\section*{Tunnelling from a cubic well at zero temperature: weak Ohmic damping}

\subsection*{1. Premises and conventions}

\textbf{Potential.} A coordinate $q$ of mass $M$ moves in
\begin{equation}\label{eq:V}
V(q)=\frac12 M\omega_0^2q^2\left(1-\frac{q}{q_0}\right).
\end{equation}
The metastable minimum lies at $q=0$ and has frequency $\omega_0$. The exit point, where $V$ returns to zero, is $q_0$. The derivative $V'=M\omega_0^2q\,(1-3q/2q_0)$ vanishes again at $q=2q_0/3$, so the barrier height is
\begin{equation}\label{eq:Vb}
V_b=\frac{2}{27}M\omega_0^2q_0^2 .
\end{equation}

\textbf{Bath.} Harmonic oscillators $X_j$ couple linearly to $q$. Paths in imaginary time $\tau$ have weight $e^{-S_{\rm tot}/\hbar}$, with
\begin{equation}\label{eq:Stot}
S_{\rm tot}=\int d\tau\left\{\frac M2\left(\frac{dq}{d\tau}\right)^2+V(q)
+\sum_j\frac{m_j}{2}\left[\left(\frac{dX_j}{d\tau}\right)^2
+\omega_j^2\left(X_j-\frac{c_jq}{m_j\omega_j^2}\right)^2\right]\right\}.
\end{equation}
At $T=0$ the integral runs over the whole real line. The coupling is written as a complete square, so the minimum of the total potential over the $X_j$ at fixed $q$ is $V(q)$. Damped and undamped systems are compared at the same $M$, $\omega_0$ and $q_0$.

\textbf{Ohmic damping.} The spectral density is taken linear at all $\omega>0$:
\begin{equation}\label{eq:J}
J(\omega)\equiv\frac\pi2\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j)=M\gamma\omega .
\end{equation}
To identify $\gamma$, solve the real-time equation of each oscillator, integrate once by parts and insert the result in the equation for $q$:
\begin{equation}\label{eq:Langevin}
M\ddot q+M\int_0^t g(t-t')\,\dot q(t')\,dt'+V'(q)=\xi(t),\qquad
g(t)=\frac{2}{\pi M}\int_0^\infty\frac{J(\omega)}{\omega}\cos\omega t\,d\omega .
\end{equation}
The force $\xi$ is fixed by the initial data. With \eqref{eq:J}, $g=2\gamma\,\delta(t)$. Half the weight of the delta function lies inside the range of integration, so the friction force is $-M\gamma\dot q$. Define
\begin{equation}\label{eq:alpha}
\alpha=\frac{\gamma}{2\omega_0}=\frac{1}{2Q},\qquad Q=\frac{\omega_0}{\gamma},
\end{equation}
and assume $\alpha\ll1$.

\textbf{Decay rate.} We take as a premise the semiclassical formula of Langer, Callan and Coleman, applied to the action $S[q]$ that remains after the bath is integrated out:
\begin{equation}\label{eq:rate}
\Gamma=A\,e^{-S_B/\hbar},\qquad S_B\gg\hbar .
\end{equation}
Here $S_B$ is the action of the bounce, the non-constant stationary path with $q\to0$ for $\tau\to\pm\infty$, and $A$ is the prefactor from fluctuations about it. The quantity to be derived is $S_B$ to first order in $\alpha$.

\subsection*{2. Elimination of the bath}

Use the transform $\tilde q(\nu)=\int d\tau\,e^{i\nu\tau}q(\tau)$. By Parseval's theorem, oscillator $j$ contributes to \eqref{eq:Stot}
\begin{equation}
S_j=\int\frac{d\nu}{2\pi}\left[\frac{m_j}{2}(\nu^2+\omega_j^2)|\tilde X_j|^2
-c_j\,\mathrm{Re}\,(\tilde X_j^*\tilde q)+\frac{c_j^2}{2m_j\omega_j^2}|\tilde q|^2\right].
\end{equation}
This is quadratic in $\tilde X_j$, with its minimum at $\tilde X_j=c_j\tilde q/[m_j(\nu^2+\omega_j^2)]$. Shift the integration variable by that amount. The Gaussian integral then gives a factor independent of $q$ and leaves in the exponent the minimum value
\begin{equation}
S_j^{\min}=\frac12\int\frac{d\nu}{2\pi}\,\frac{c_j^2}{m_j}
\left[\frac1{\omega_j^2}-\frac1{\nu^2+\omega_j^2}\right]|\tilde q|^2 .
\end{equation}
The sum over $j$ follows from \eqref{eq:J}:
\begin{equation}
\sum_j\frac{c_j^2}{m_j\omega_j^2}\,\frac{\nu^2}{\nu^2+\omega_j^2}
=\frac2\pi\int_0^\infty d\omega\,\frac{J(\omega)}{\omega}\,\frac{\nu^2}{\nu^2+\omega^2}
=M\gamma|\nu| .
\end{equation}
Hence
\begin{equation}\label{eq:Seff}
S[q]=\int d\tau\left[\frac M2\left(\frac{dq}{d\tau}\right)^2+V(q)\right]+S_{\rm nl},\qquad
S_{\rm nl}=\frac{M\gamma}{2}\int\frac{d\nu}{2\pi}\,|\nu|\,|\tilde q(\nu)|^2 .
\end{equation}

To write $S_{\rm nl}$ in the time domain, use
\begin{equation}
\int d\tau\,[q(\tau+u)-q(\tau)]^2=\int\frac{d\nu}{2\pi}\,2(1-\cos\nu u)\,|\tilde q|^2,\qquad
\int_{-\infty}^{\infty}du\,\frac{1-\cos\nu u}{u^2}=\pi|\nu| .
\end{equation}
Divide the first identity by $u^2$ and integrate over $u$ with the second:
\begin{equation}\label{eq:Snl}
S_{\rm nl}=\frac{M\gamma}{4\pi}\iint d\tau\,d\tau'\,
\left[\frac{q(\tau)-q(\tau')}{\tau-\tau'}\right]^2 .
\end{equation}
The damping term is thus non-local in $\tau$, and positive for every non-constant path.

\subsection*{3. Scaled action}

Put $s=\omega_0\tau$, $k=\nu/\omega_0$ and $q=q_0x(s)$, so that $\tilde q(\nu)=(q_0/\omega_0)\,\tilde x(k)$. Primes on $x$ denote $d/ds$. Then \eqref{eq:Seff} becomes
\begin{equation}\label{eq:scaled}
S=M\omega_0q_0^2\,\bigl(\sigma_0[x]+\alpha\,\sigma_1[x]\bigr),\qquad
M\omega_0q_0^2=\frac{27}{2}\,\frac{V_b}{\omega_0},
\end{equation}
where the second equality is \eqref{eq:Vb}, and
\begin{equation}\label{eq:sigmas}
\sigma_0[x]=\frac12\int ds\,\bigl(x'^2+x^2-x^3\bigr),\qquad
\sigma_1[x]=\int\frac{dk}{2\pi}\,|k|\,|\tilde x(k)|^2 .
\end{equation}
Let $D$ be the symmetric operator that multiplies $\tilde x(k)$ by $|k|$. Then $\sigma_1=\int x\,Dx\,ds$, and stationarity of \eqref{eq:scaled} gives the bounce equation
\begin{equation}\label{eq:bounce}
-x''+x-\frac32x^2+2\alpha\,Dx=0 .
\end{equation}
A translate of a solution is a solution with the same action. We fix this freedom by taking the bounce even in $s$.

\subsection*{4. The undamped bounce}

At $\alpha=0$ multiply \eqref{eq:bounce} by $x'$ and integrate. The constant of integration vanishes because $x$ and $x'$ tend to zero at infinity:
\begin{equation}\label{eq:first}
x'^2=x^2(1-x).
\end{equation}
The substitution $x=\mathrm{sech}^2w$ reduces this to $w'^2=1/4$. The even solution is
\begin{equation}\label{eq:x0}
x_0(s)=\mathrm{sech}^2(s/2).
\end{equation}
By \eqref{eq:first} the kinetic and potential parts of $\sigma_0$ are equal. The path runs from $0$ to $1$ and back, so
\begin{equation}
\sigma_0[x_0]=\int x_0'^2\,ds=2\int_0^1x\sqrt{1-x}\,dx
=2\left(\frac23-\frac25\right)=\frac{8}{15}.
\end{equation}
With \eqref{eq:scaled}, the undamped action is
\begin{equation}\label{eq:S0}
S_0=2\int_0^{q_0}\sqrt{2MV}\,dq=\frac{8}{15}M\omega_0q_0^2=\frac{36}{5}\,\frac{V_b}{\omega_0}.
\end{equation}

\subsection*{5. First order in the damping}

Write the damped bounce as $x_B=x_0+\alpha x_1+O(\alpha^2)$. The terms of order $\alpha$ in \eqref{eq:bounce} are
\begin{equation}\label{eq:L}
Lx_1=-2Dx_0,\qquad L=-\frac{d^2}{ds^2}+1-3x_0(s).
\end{equation}
The source is even, since $D$ preserves parity. The expansion therefore requires that $L$ be invertible on even functions.

Differentiating the undamped equation gives $Lx_0'=0$. This zero mode is odd and decays as $e^{-|s|}$. The even solution of $Ly=0$ has a constant, non-zero Wronskian with $x_0'$, so it grows as $e^{|s|}$ and is not normalisable. Since $x_0\to0$ at infinity, the continuous spectrum of $L$ starts at $1$. Thus $L$ has a bounded inverse on even square-integrable functions. The perturbation $D$ is bounded relative to $1-d^2/ds^2$, because $|k|\le(1+k^2)/2$. By the implicit function theorem, an even bounce exists near $x_0$ for small $\alpha$ and depends smoothly on $\alpha$.

Now differentiate $\sigma_B(\alpha)=\sigma_0[x_B]+\alpha\sigma_1[x_B]$:
\begin{equation}\label{eq:HF}
\frac{d\sigma_B}{d\alpha}=\sigma_1[x_B]
+\int ds\,\frac{\delta(\sigma_0+\alpha\sigma_1)}{\delta x(s)}\bigg|_{x_B}\frac{\partial x_B(s)}{\partial\alpha}
=\sigma_1[x_B].
\end{equation}
The integral vanishes because $x_B$ is stationary. By \eqref{eq:Snl} the right side is positive, so the bounce action increases with damping along this branch of solutions. Taylor expansion at $\alpha=0$ gives
\begin{equation}\label{eq:expansion}
\sigma_B=\frac{8}{15}+\alpha\,\sigma_1[x_0]+O(\alpha^2).
\end{equation}
The deformation $x_1$ drops out at first order. It remains to evaluate the non-local term on \eqref{eq:x0}.

\subsection*{6. The non-local term on the undamped bounce}

\textbf{Fourier transform.} Integrate $e^{iks}\,\mathrm{sech}^2(s/2)$ anticlockwise around the strip $0\le\mathrm{Im}\,s\le2\pi$. The ends contribute nothing, since the integrand decays there. The function $\mathrm{sech}^2(s/2)$ has period $2\pi i$, so the upper edge gives $-e^{-2\pi k}\tilde x_0(k)$. The strip contains one pole, at $s=i\pi$. With $s=i\pi+z$,
\begin{equation}
\mathrm{sech}^2\frac s2=-\frac{1}{\sinh^2(z/2)}=-\frac{4}{z^2}+O(1),\qquad
e^{iks}=e^{-\pi k}\,(1+ikz+\dots).
\end{equation}
The residue is $-4ik\,e^{-\pi k}$. The residue theorem gives $(1-e^{-2\pi k})\,\tilde x_0=8\pi k\,e^{-\pi k}$, that is
\begin{equation}\label{eq:FT}
\tilde x_0(k)=\frac{4\pi k}{\sinh\pi k}.
\end{equation}

\textbf{Frequency integral.} Insert \eqref{eq:FT} in \eqref{eq:sigmas}, use the evenness of the integrand and put $u=\pi k$:
\begin{equation}
\sigma_1[x_0]=16\pi\int_0^\infty\frac{k^3\,dk}{\sinh^2\pi k}
=\frac{16}{\pi^3}\int_0^\infty\frac{u^3\,du}{\sinh^2u}.
\end{equation}
For $u>0$, $1/\sinh^2u=4\sum_{n\ge1}n\,e^{-2nu}$. All terms are positive, so the series may be integrated term by term:
\begin{equation}
\int_0^\infty\frac{u^3\,du}{\sinh^2u}=4\sum_{n=1}^\infty n\,\frac{3!}{(2n)^4}=\frac32\,\zeta(3),
\end{equation}
with $\zeta(3)=\sum_{n\ge1}n^{-3}=1.2021$. Therefore
\begin{equation}\label{eq:sigma1}
\sigma_1[x_0]=\frac{24\,\zeta(3)}{\pi^3}.
\end{equation}

\subsection*{7. Result}

Combine \eqref{eq:scaled}, \eqref{eq:expansion} and \eqref{eq:sigma1}. The ratio of $\sigma_1[x_0]$ to $8/15$ is $45\zeta(3)/\pi^3=1.745$, so
\begin{equation}\label{eq:result}
\boxed{\,S_B=\frac{36}{5}\,\frac{V_b}{\omega_0}\left[1+\frac{45\,\zeta(3)}{\pi^3}\,\alpha+O(\alpha^2)\right]}
\end{equation}
or, with $\alpha=1/(2Q)$,
\begin{equation}\label{eq:resultQ}
S_B=7.2\,\frac{V_b}{\omega_0}\left[1+0.872\,Q^{-1}+O(Q^{-2})\right].
\end{equation}
The first-order increase of the action is
\begin{equation}\label{eq:dS}
\Delta S=M\omega_0q_0^2\,\alpha\,\sigma_1[x_0]=\frac{12\,\zeta(3)}{\pi^3}\,M\gamma\,q_0^2 .
\end{equation}
It is fixed by the friction coefficient $M\gamma$ and the tunnelling distance $q_0$. The frequency $\omega_0$ cancels because \eqref{eq:Snl} is unchanged by a rescaling of $\tau$.

By \eqref{eq:rate},
\begin{equation}\label{eq:ratio}
\frac{\Gamma(\gamma)}{\Gamma(0)}=\frac{A(\gamma)}{A(0)}\,
\exp\left[-\frac{\Delta S}{\hbar}+O\!\left(\frac{\alpha^2S_0}{\hbar}\right)\right].
\end{equation}
Damping thus reduces the exponential factor of the rate by $e^{-\Delta S/\hbar}$. Since $\Delta S/\hbar$ is of order $\alpha S_0/\hbar$ and $S_0\gg\hbar$, this exponent can be of order one although $\alpha\ll1$.

The premises used are $T=0$, the cubic potential \eqref{eq:V}, a linearly coupled harmonic bath with the Ohmic density \eqref{eq:J}, $\alpha\ll1$ and $S_0\gg\hbar$. Dropping the remainder in \eqref{eq:ratio} requires in addition $\alpha^2S_0/\hbar\ll1$.

\subsection*{8. Illustration: a current-biased junction}

Model a Nb junction as a Josephson element of critical current $I_c$, in parallel with a capacitance $C$ and a frequency-independent resistance $R$. The resistance is the Ohmic bath. The phase difference $\varphi$ is related to the voltage $U_J$ by $U_J=(\hbar/2e)\dot\varphi$, with $e$ the elementary charge. At bias current $I$, current conservation without the noise term reads
\begin{equation}
\frac{\hbar C}{2e}\,\ddot\varphi+\frac{\hbar}{2eR}\,\dot\varphi+I_c\sin\varphi=I .
\end{equation}
Multiply by $\hbar/2e$ and compare with \eqref{eq:Langevin}. With $r=I/I_c$ and $\theta=\varphi-\pi/2$, the mass, the damping rate and the potential (up to a constant) are
\begin{equation}\label{eq:junction}
M=C\left(\frac{\hbar}{2e}\right)^2,\qquad \gamma=\frac1{RC},\qquad
W(\theta)=E_J(\sin\theta-r\theta),\qquad E_J=\frac{\hbar I_c}{2e}.
\end{equation}
For $1-r\ll1$ keep $W$ through third order, $E_J[(1-r)\theta-\theta^3/6]$. This cubic has its minimum at $-\theta_0$, where $\theta_0=\sqrt{2(1-r)}$. Measured from the minimum, with $q=\theta+\theta_0$, it equals $E_J(\theta_0q^2/2-q^3/6)$. This is \eqref{eq:V} with
\begin{equation}\label{eq:map}
\omega_0^2=\frac{2eI_c\,\theta_0}{\hbar C},\qquad q_0=3\theta_0,\qquad V_b=\frac23E_J\theta_0^3 .
\end{equation}
Then $Q=\omega_0RC$, and \eqref{eq:dS} becomes
\begin{equation}\label{eq:dSR}
\frac{\Delta S}{\hbar}=\frac{54\,\zeta(3)}{\pi^3}\,(1-r)\,\frac{\hbar}{e^2R}.
\end{equation}

Take $r=0.98$ and $Q=30$, so that $\alpha=0.0167$. Assume the model parameters $I_c=10\ \mu\mathrm{A}$ and $C=1\ \mathrm{pF}$. The numbers that depend on them belong to this model and are not properties of niobium. Equation \eqref{eq:map} gives
\begin{equation}
q_0=0.600,\qquad \frac{\omega_0}{2\pi}=12.4\ \mathrm{GHz},\qquad
V_b=0.110\ \mathrm{meV}=2.14\,\hbar\omega_0 ,
\end{equation}
and the given $Q$ corresponds to $R=385\ \Omega$.

The undamped exponent is $S_0/\hbar=15.4$. As a check on the cubic form, evaluate the integral in \eqref{eq:S0} numerically with the full potential $W$ of \eqref{eq:junction}, measured from its own minimum and taken up to its own exit point. The value exceeds $S_0$ by 0.35\,\%.

By \eqref{eq:resultQ}, damping raises the action by 2.91\,\%, a fraction independent of the assumed $I_c$ and $C$. The parameter of the remainder in \eqref{eq:ratio} is $\alpha^2S_0/\hbar=0.0043$. To first order in $\alpha$,
\begin{equation}
\frac{\Delta S}{\hbar}=0.447,\qquad \frac{S_B}{\hbar}=15.8,\qquad e^{-\Delta S/\hbar}=0.640.
\end{equation}
The shunt lowers the exponential factor of the model junction's escape rate by 36\,\%.

The quality factor $Q$ is varied in the figure through the shunt $R$, at fixed $I_c=10\ \mu\mathrm{A}$ and $C=1\ \mathrm{pF}$, and the first-order factor $e^{-\Delta S/\hbar}$ is plotted for $r=0.98$ and for one higher and one lower bias. The factor tends to one at large $Q$, but falls well below one at the left, although $\alpha\ll1$ throughout. At a given $Q$ the suppression is stronger for lower bias, because $\Delta S$ is a fixed fraction of $S_0$, which grows with $1-r$.

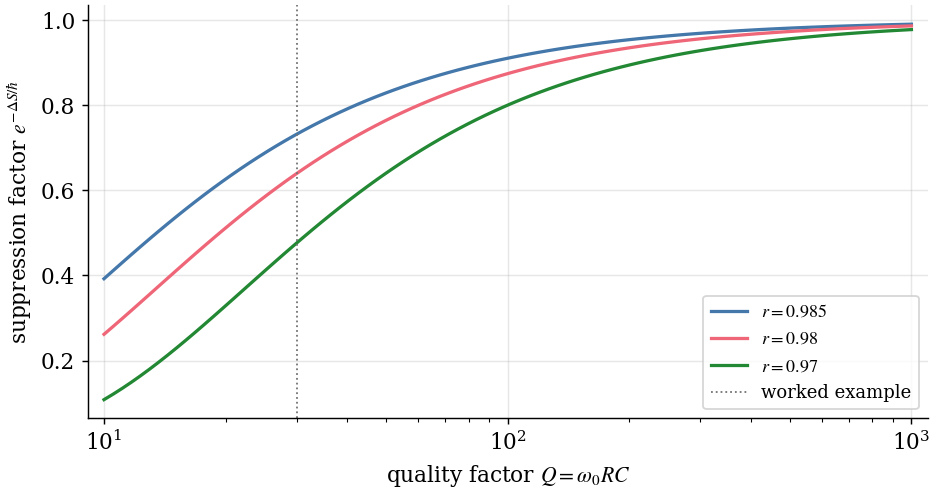

